Viscous growth of a gas bubble in the wall of a silica crucible

PROBLEM

A closed gas bubble lies in the silica wall of a Czochralski crucible. At the temperature T₀ it has the radius R₀ and the gas pressure p₀. The wall is then heated to the temperature T, at which the silica flows with the viscosity η under an ambient pressure P. The surface tension of the silica against the gas is γ.

(a) Find the velocity and the stress in the silica around the bubble.
(b) Derive the equation for the bubble radius R(t).
(c) Confirm this equation by an energy balance.
(d) For a fixed gas content, find the final radius and prove that the bubble tends to it.
(e) Find the relaxation time and integrate the equation for R(t).
(f) Calculate the size of the inertial term that the solution omits.
(g) Evaluate the results for a bubble at the hot corner of the crucible, where the viscosity is reduced, and compare with the same bubble in a cooler side wall.

PREMISES AND CONVENTIONS

P1. The bubble is a sphere with a fixed centre, isolated in silica that extends without limit. The motion is spherically symmetric. Other bubbles, the faces of the wall and body forces are left out of the flow problem.

P2. The silica is an incompressible Newtonian liquid. Its temperature T and viscosity η are uniform and, for t > 0, constant.

P3. The flow is creeping: the inertia of the silica is omitted from the force balance.

P4. Far from the bubble the stress is an isotropic, constant pressure P > 0. It represents the whole load that the furnace gas and the melt put on the wall.

P5. The bubble surface moves with the silica and has a constant surface tension γ > 0. The gas acts on it through a uniform pressure p_g and exerts no viscous stress.

P6. The gas is ideal and has the temperature of the silica. Its number of molecules N is fixed: no gas dissolves, comes out of solution or reacts.

P7. The temperature steps from T₀ to T at t = 0, and the radius at that instant is still R₀.

Pressures and temperatures are absolute. The spherical coordinates r, θ, φ have their origin at the centre of the bubble. The radial velocity u is positive outward, and a tensile stress is positive. A dot denotes a time derivative, so that Ṙ = dR/dt. The Boltzmann constant is k_B.

SOLUTION

(a) Velocity and stress

Step 1. By P1 the velocity is radial and depends on r and t. Incompressibility (P2) requires its divergence to vanish:

(1/r²) ∂(r²u)/∂r = 0.

The product r²u is therefore independent of r. At r = R the silica moves with the bubble surface (P5), so u(R) = Ṙ and the product equals R²Ṙ. Hence

u = R²Ṙ/r².  (1)

The same volume per unit time, 4πr²u = 4πR²Ṙ, crosses every sphere drawn around the bubble.

Step 2. For a radial flow with spherical symmetry the rate-of-strain tensor is diagonal. Its components follow from (1):

e_rr = ∂u/∂r = −2R²Ṙ/r³,
e_θθ = e_φφ = u/r = R²Ṙ/r³.  (2)

Their sum is zero, as incompressibility demands. Around a growing bubble each shell of silica is thinned in the radial direction and stretched in the two tangential directions.

Step 3. In an incompressible Newtonian liquid with local pressure p, each normal stress is −p plus 2η times the corresponding rate of strain. With (2),

σ_rr = −p − 4ηR²Ṙ/r³,
σ_θθ = σ_φφ = −p + 2ηR²Ṙ/r³.  (3)

Step 4. Without inertia (P3) and body forces (P1), the divergence of the stress vanishes. Its radial component is

∂σ_rr/∂r + (2/r)(σ_rr − σ_θθ) = 0.  (4)

From (3) the two terms are

∂σ_rr/∂r = −∂p/∂r + 12ηR²Ṙ/r⁴,
(2/r)(σ_rr − σ_θθ) = −12ηR²Ṙ/r⁴.

The viscous parts cancel, and (4) reduces to ∂p/∂r = 0. The viscous parts of (3) also vanish as r → ∞, so P4 fixes the constant: p = P throughout the silica. The radial stress at the bubble surface is then

σ_rr(R) = −P − 4ηṘ/R.  (5)

Thus the viscosity exerts no net force on an element in the interior of the liquid, but it does contribute to the normal stress on the bubble surface. For Ṙ > 0 this contribution is compressive and opposes the growth.

(b) Equation for the radius

Step 5. The gas pushes the surface outward with the force p_g per unit area. The silica pulls it outward with the force σ_rr(R) per unit area, which is negative when the silica is in compression. In a virtual displacement δR these forces do the work [p_g + σ_rr(R)]4πR²δR. The surface has no mass, so this work equals the change of the surface energy, γδ(4πR²) = 8πγRδR. Division by 4πR²δR gives

p_g + σ_rr(R) = 2γ/R.  (6)

Step 6. Insert (5) into (6):

p_g − P − 2γ/R = 4ηṘ/R.

Solving for Ṙ gives the growth law

dR/dt = R(p_g − P − 2γ/R)/(4η).  (7)

The bubble grows when its gas pressure exceeds the sum of the ambient pressure P and the capillary pressure 2γ/R, and it shrinks when the gas pressure is below this sum. Equation (7) rests on P1 to P5. No equation of state has been used, so it holds for any time dependence of p_g.

(c) Energy balance

Step 7. The power dissipated per unit volume in an incompressible Newtonian liquid is 2η times the sum of the squares of the components of the rate of strain. With (2),

2η(e_rr² + e_θθ² + e_φφ²) = 2η(4 + 1 + 1)R⁴Ṙ²/r⁶ = 12ηR⁴Ṙ²/r⁶.

Multiply by the volume element 4πr² dr and integrate from R to ∞. The integral of r⁻⁴ over this range is 1/(3R³), so the total dissipated power is

D = 48πηR⁴Ṙ²/(3R³) = 16πηRṘ².  (8)

Step 8. The expanding gas supplies the power 4πR²Ṙp_g. By Step 1 the volume flux 4πR²Ṙ also crosses a distant sphere, where it works against the pressure P; the viscous stress there falls as r⁻³ and contributes nothing in the limit. The surface energy rises at the rate 8πγRṘ. By P3 no kinetic energy is stored, so the remaining power is dissipated:

4πR²Ṙ(p_g − P − 2γ/R) = 16πηRṘ².  (9)

For Ṙ ≠ 0, division by 16πηRṘ returns (7), including the factor 4 in its denominator.

(d) Final radius at fixed gas content

Step 9. By P6 the gas obeys p_g(4π/3)R³ = Nk_BT with constant N. The quantity p_gR³/T therefore keeps the value p₀R₀³/T₀ that it had before heating:

p_g = C/R³, with C = p₀R₀³T/T₀ = 3Nk_BT/(4π).  (10)

The constant C has the dimension of an energy. Here p₀ is the pressure of the gas inside the bubble at R₀ and T₀; it need not balance any outside pressure. Just after the temperature step (P7) the gas pressure is p₁ = p₀T/T₀, so that C = p₁R₀³.

Step 10. Insert (10) into (7) and take the factor 1/R³ out of the bracket:

dR/dt = [C − Q(R)]/(4ηR²), with Q(R) = PR³ + 2γR².  (11)

The radius is stationary where Q(R) = C. A stationary radius R_f thus satisfies

(P + 2γ/R_f)R_f³ = p₀R₀³T/T₀.  (12)

The function Q is continuous, vanishes at R = 0 and grows without bound. Its derivative Q′(R) = 3PR² + 4γR is positive for R > 0. It therefore takes the positive value C once, and (12) has one positive root and no more.

Step 11. Since Q increases with R, (11) gives Ṙ > 0 for R < R_f and Ṙ < 0 for R > R_f. The right side of (11) is smooth for R > 0, so by the uniqueness theorem for ordinary differential equations no other solution can meet the constant solution R = R_f. A solution that starts on either side of R_f is consequently monotonic and bounded by R_f, and so it has a limit. At that limit the right side of (11) must vanish, since otherwise R would keep changing at a finite rate. The limit is therefore R_f, whatever the starting radius.

The bubble grows if R₀ < R_f, which is the same as Q(R₀) < C. Division by R₀³ turns this into the growth condition

p₀T/T₀ > P + 2γ/R₀.  (13)

If the inequality is reversed, the bubble shrinks to R_f. It cannot vanish, because R_f is positive.

Step 12. The final state is also a minimum of free energy. Add the work done against P, the surface energy and the isothermal change of the Helmholtz energy of the gas, which is −Nk_BT ln(R³/R₀³):

Φ(R) = (4π/3)PR³ + 4πγR² − 4πC ln(R/R₀).  (14)

Differentiation gives dΦ/dR = 4π[Q(R) − C]/R. This is negative below R_f and positive above it, so Φ has its single minimum at R_f. By (11), Q(R) − C = −4ηR²Ṙ, and therefore

dΦ/dt = (dΦ/dR)Ṙ = −16πηRṘ² = −D.

The free energy falls at the rate at which the flow dissipates energy.

Step 13. The viscosity does not appear in (12), so it has no influence on the final radius. To find the influence of the other quantities, define the ratio of the final capillary pressure to the ambient pressure,

s = 2γ/(PR_f).  (15)

Equation (12) then reads C = PR_f³(1 + s). Since s > 0, the final radius is smaller than the value (C/P)^(1/3) that would hold without surface tension, by the factor (1 + s)^(−1/3).

At fixed γ the differential of PR_f³ + 2γR_f² = C is

(3PR_f³ + 4γR_f²) d ln R_f + PR_f³ d ln P = C d ln C.

For a given bubble N is fixed, so d ln C = d ln T. Division by PR_f³ gives

d ln R_f = [(1 + s) d ln T − d ln P]/(3 + 2s).  (16)

Lowering the ambient pressure enlarges the final bubble, and so does raising the temperature. For any s > 0 the temperature exponent (1 + s)/(3 + 2s) lies between 1/3 and 1/2, because 2(1 + s) < 3 + 2s < 3(1 + s).

(e) Time dependence

Step 14. Near the final state put R = R_f + δ. To first order in δ, C − Q(R) = −Q′(R_f)δ, and (11) becomes

dδ/dt = −(3PR_f² + 4γR_f)δ/(4ηR_f²) = −δ/τ.

A small deviation thus decays as exp(−t/τ), with the relaxation time

τ = 4η/(3P + 4γ/R_f) = 4η/[P(3 + 2s)].  (17)

Step 15. For a deviation of any size introduce

x = R/R_f, x₀ = R₀/R_f, a = 1 + s,

and suppose that x₀ ≠ 1, since the radius is otherwise constant. With C = aPR_f³ and 2γ = sPR_f, equation (11) becomes

dx/dt = (P/(4η))(a − x³ − sx²)/x².

The cubic in the numerator has the root x = 1 and factorises as

a − x³ − sx² = (1 − x)q(x), with q(x) = x² + ax + a.

Multiplying out confirms this: the terms in x cancel, and the coefficient of x² is 1 − a = −s. The quadratic q is positive for x > 0. By (17), P/(4η) = 1/[(3 + 2s)τ], so

dx/dt = (1 − x)q(x)/[(3 + 2s)τx²].  (18)

Separation of the variables gives

dt/τ = (3 + 2s)x² dx/[(1 − x)q(x)].  (19)

Step 16. To split the right side into partial fractions, note that

q(x) − a(2x + 1)(1 − x) = (1 + 2a)x² = (3 + 2s)x².

Division by (1 − x)q(x) yields

(3 + 2s)x²/[(1 − x)q(x)] = 1/(1 − x) − a(2x + 1)/q(x).  (20)

The first term integrates to −ln|1 − x|. In the second term write 2x + 1 = (2x + a) − s, where 2x + a is the derivative of q. An antiderivative of −a(2x + 1)/q(x) is then

M(x) = −a ln q(x) + asJ(x),  (21)

where J is an antiderivative of 1/q. Completing the square gives 4q = (2x + a)² + a(3 − s). With κ = √(a|3 − s|), the three cases are

J = (2/κ) arctan[(2x + a)/κ] for s < 3,
J = −2/(2x + a) for s = 3,
J = (1/κ) ln[(2x + a − κ)/(2x + a + κ)] for s > 3.  (22)

In each case differentiation returns 1/q.

Step 17. Integrate (19) from x₀ at t = 0 to x at time t:

t = τ{ln[(1 − x₀)/(1 − x)] + M(x) − M(x₀)}.  (23)

This is the solution in implicit form. It covers growth and shrinkage, since 1 − x₀ and 1 − x have the same sign by Step 11. The logarithm diverges as x → 1 while M stays finite, so the final radius is approached asymptotically and is not reached in a finite time.

The viscosity enters (23) through the prefactor τ and nowhere else. At fixed C, R₀, P and γ, the time needed to reach any given radius is therefore proportional to η. Reducing the viscosity by some factor makes the bubble pass through the same radii faster by that factor.

Step 18. Define the completed fraction of the change in radius as f = (R − R₀)/(R_f − R₀). Then 1 − f = (1 − x)/(1 − x₀), and (23) can be written

1 − f = exp(−t/τ) exp[M(x) − M(x₀)].

The derivative M′ = −a(2x + 1)/q is negative for x > 0. For a growing bubble at t > 0 we have x₀ < x < 1, and hence M(1) < M(x) < M(x₀). It follows that

B exp(−t/τ) < 1 − f < exp(−t/τ), with B = exp[M(1) − M(x₀)].  (24)

A growing bubble is thus ahead of a simple exponential relaxation with the time constant τ. At long times the ratio of 1 − f to the lower bound tends to 1, in agreement with Step 14.

Step 19. As a check, let γ → 0. Then s = 0, a = 1, τ = 4η/(3P) and M = −ln(x² + x + 1). Because (1 − x)(x² + x + 1) = 1 − x³, equation (23) becomes t = τ ln[(1 − x₀³)/(1 − x³)], or

R³ = R_f³ + (R₀³ − R_f³) exp[−3Pt/(4η)].

The same result follows directly from (11). For γ = 0, multiplication by 3R² turns it into the linear equation d(R³)/dt = 3(C − PR³)/(4η), which has this solution with R_f³ = C/P.

(f) Size of the inertial term

Step 20. Let the silica have the density ρ. Equation (1) follows from incompressibility and still holds when inertia is kept. The acceleration of a liquid element is

∂u/∂t + u ∂u/∂r = (R²R̈ + 2RṘ²)/r² − 2R⁴Ṙ²/r⁵.

The viscous forces cancel as in Step 4, so ρ times this acceleration equals −∂p/∂r. Integration from R to ∞ gives

p(R) − P = ρ(RR̈ + 2Ṙ² − Ṙ²/2) = ρ(RR̈ + 3Ṙ²/2).

With this pressure in (3), the surface condition (6) becomes

p_g − P − 2γ/R = 4ηṘ/R + ρ(RR̈ + 3Ṙ²/2).  (25)

Step 21. Evaluate the last term on the creeping solution. By (11), Ṙ = (C/R² − PR − 2γ)/(4η), and the chain rule gives RR̈ = −Ṙ(2C/R² + PR)/(4η). Therefore

RR̈ + 3Ṙ²/2 = −Ṙ(C/R² + 5PR + 6γ)/(8η).

The magnitude of the ratio of the inertial term to the viscous term in (25) is then

ε = ρ(C/R + 5PR² + 6γR)/(32η²).

During growth R lies between R₀ and R_f. Replacing each term by its largest value in this interval gives

ε < ε_max = ρ(C/R₀ + 5PR_f² + 6γR_f)/(32η²).  (26)

Premise P3 is consistent with the solution when ε_max is much smaller than 1. The results (12), (17) and (23) hold under the premises P1 to P7.

(g) Numerical illustration: a bubble at the hot corner

Step 22. Model. All parameters below are assumed values of a model crucible, and the results are those of this model.

Cold bubble: R₀ = 50 μm and p₀ = 15 kPa at T₀ = 300 K.
Ambient pressure at both sites: P = 10 kPa.
Surface tension at both sites: γ = 0.3 N/m.
Density of the silica: ρ = 2200 kg/m³.
Temperature of the side wall: T_w = 1700 K.
Temperature of the corner: T_c = 1800 K.

The viscosity is assumed to follow the Arrhenius law

η(T) = η_w exp[(E/k_B)(1/T − 1/T_w)],  (27)

with an assumed side-wall viscosity η_w = 10¹⁰ Pa s and an assumed activation energy E = 6 eV. Each site is treated as a separate uniform medium in the sense of P2, and each is held at its temperature for 100 h.

At the corner (27) gives η_c = 1.03 × 10⁹ Pa s. This is lower than the side-wall viscosity by a factor of 9.73.

Step 23. Start of the growth at the corner. Heating raises the gas pressure to p₁ = p₀T_c/T₀ = 90 kPa. The capillary pressure is 2γ/R₀ = 12 kPa, so the opposing pressure is P + 2γ/R₀ = 22 kPa. Condition (13) is met and the bubble grows. It would do so for any cold gas pressure above (P + 2γ/R₀)T₀/T_c = 3.67 kPa. By (7) the initial rate is

Ṙ = R₀(p₁ − P − 2γ/R₀)/(4η_c) = 2.98 μm/h.

Step 24. Final radius at the corner. Divide (12) by PR₀³ and put y = R_f/R₀:

y³ + βy² = p₁/P, with β = 2γ/(PR₀).  (28)

Here β = 1.20 and p₁/P = 9. The positive root is y = 1.747, so

R_f = 87.4 μm,

and the final volume is 5.34 times the initial volume. As a check, (10) gives the final gas pressure C/R_f³ = 16.9 kPa. This equals the sum of P and the final capillary pressure 2γ/R_f = 6.87 kPa. Without surface tension the final radius would have been (C/P)^(1/3) = 104 μm.

Step 25. Time scale at the corner. Equation (15) gives s = 0.687, so the arctangent form of (22) applies, with a = 1.687 and κ = 1.975. From (17),

τ = 26.1 h.

The starting point is x₀ = 1/y = 0.5723, where M(x₀) = −0.7137. Half of the change in radius is complete at x = (1 + x₀)/2 = 0.7861, where M = −0.9718. Equation (23) then gives the half-time

t_h = τ[ln 2 + M(x) − M(x₀)] = 11.4 h.

In the same way, f = 9/10 is reached after 48.1 h. The constant in (24) is B = 0.601. The bound (26) is ε_max = 5.0 × 10⁻²⁰, so the inertial term is negligible beside the viscous term.

Step 26. Side wall. The same formulas with T_w and η_w give p₁ = 85 kPa, an initial rate of 0.283 μm/h, R_f = 85.5 μm and s = 0.702. The relaxation time is τ = 252 h and the half-time is t_h = 112 h.

Step 27. Radii during the hold. Solving (23) for x at each time, and multiplying by R_f, gives the following radii from the common starting value of 50 μm.

After 10 h: corner 67.3 μm, side wall 52.6 μm.
After 25 h: corner 77.5 μm, side wall 55.9 μm.
After 50 h: corner 83.9 μm, side wall 60.3 μm.
After 100 h: corner 86.9 μm, side wall 66.6 μm.

Step 28. Comparison. The final radius at the corner is 1.022 times that in the side wall. As (16) requires, this ratio lies between (T_c/T_w)^(1/3) = 1.019 and (T_c/T_w)^(1/2) = 1.029. The half-time at the corner, however, is shorter by a factor of 9.83, which is close to the viscosity ratio of 9.73.

At the end of the hold the corner bubble has completed the fraction f = 0.987 of its change in radius and has 5.25 times its initial volume. The side-wall bubble has completed f = 0.468 and has 2.36 times its initial volume. The two bubbles tend to nearly the same size, but the reduced viscosity brings the corner bubble more than nine tenths of the way there within the hold, while the side-wall bubble covers less than half of the way.

The time t runs over the whole hold in the figure, which shows the radius from (23) at the corner (T_c = 1800 K) and in the side wall (T_w = 1700 K) for the same cold bubble, with R₀ = 50 μm, P = 10 kPa and γ = 0.3 N/m. The horizontal lines mark the two final radii, which differ by only 1.9 μm. The corner curve rises steeply and levels off just below its final radius, whereas the side-wall curve has reached only 66.6 μm at the end of the hold and is still rising.

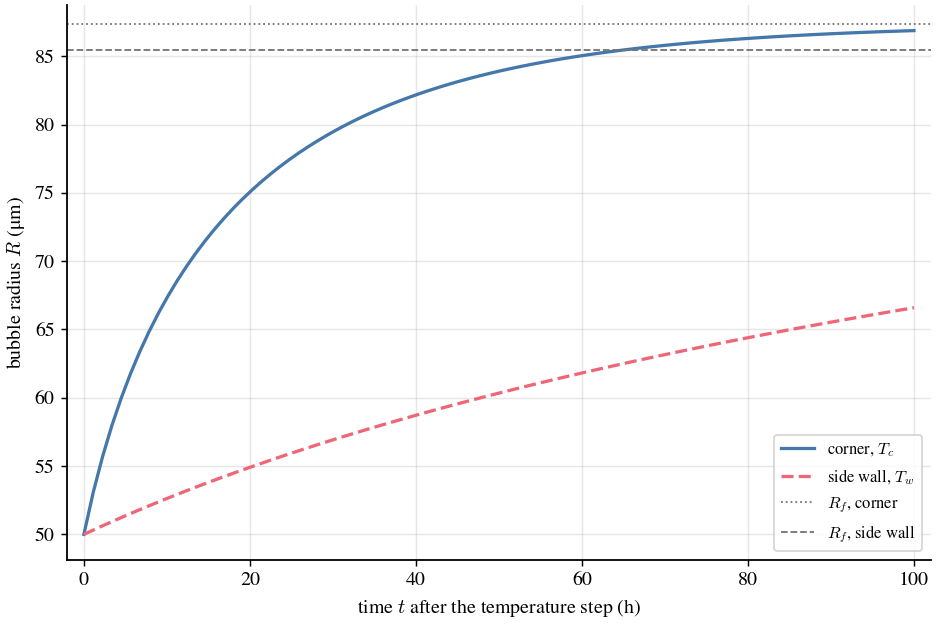

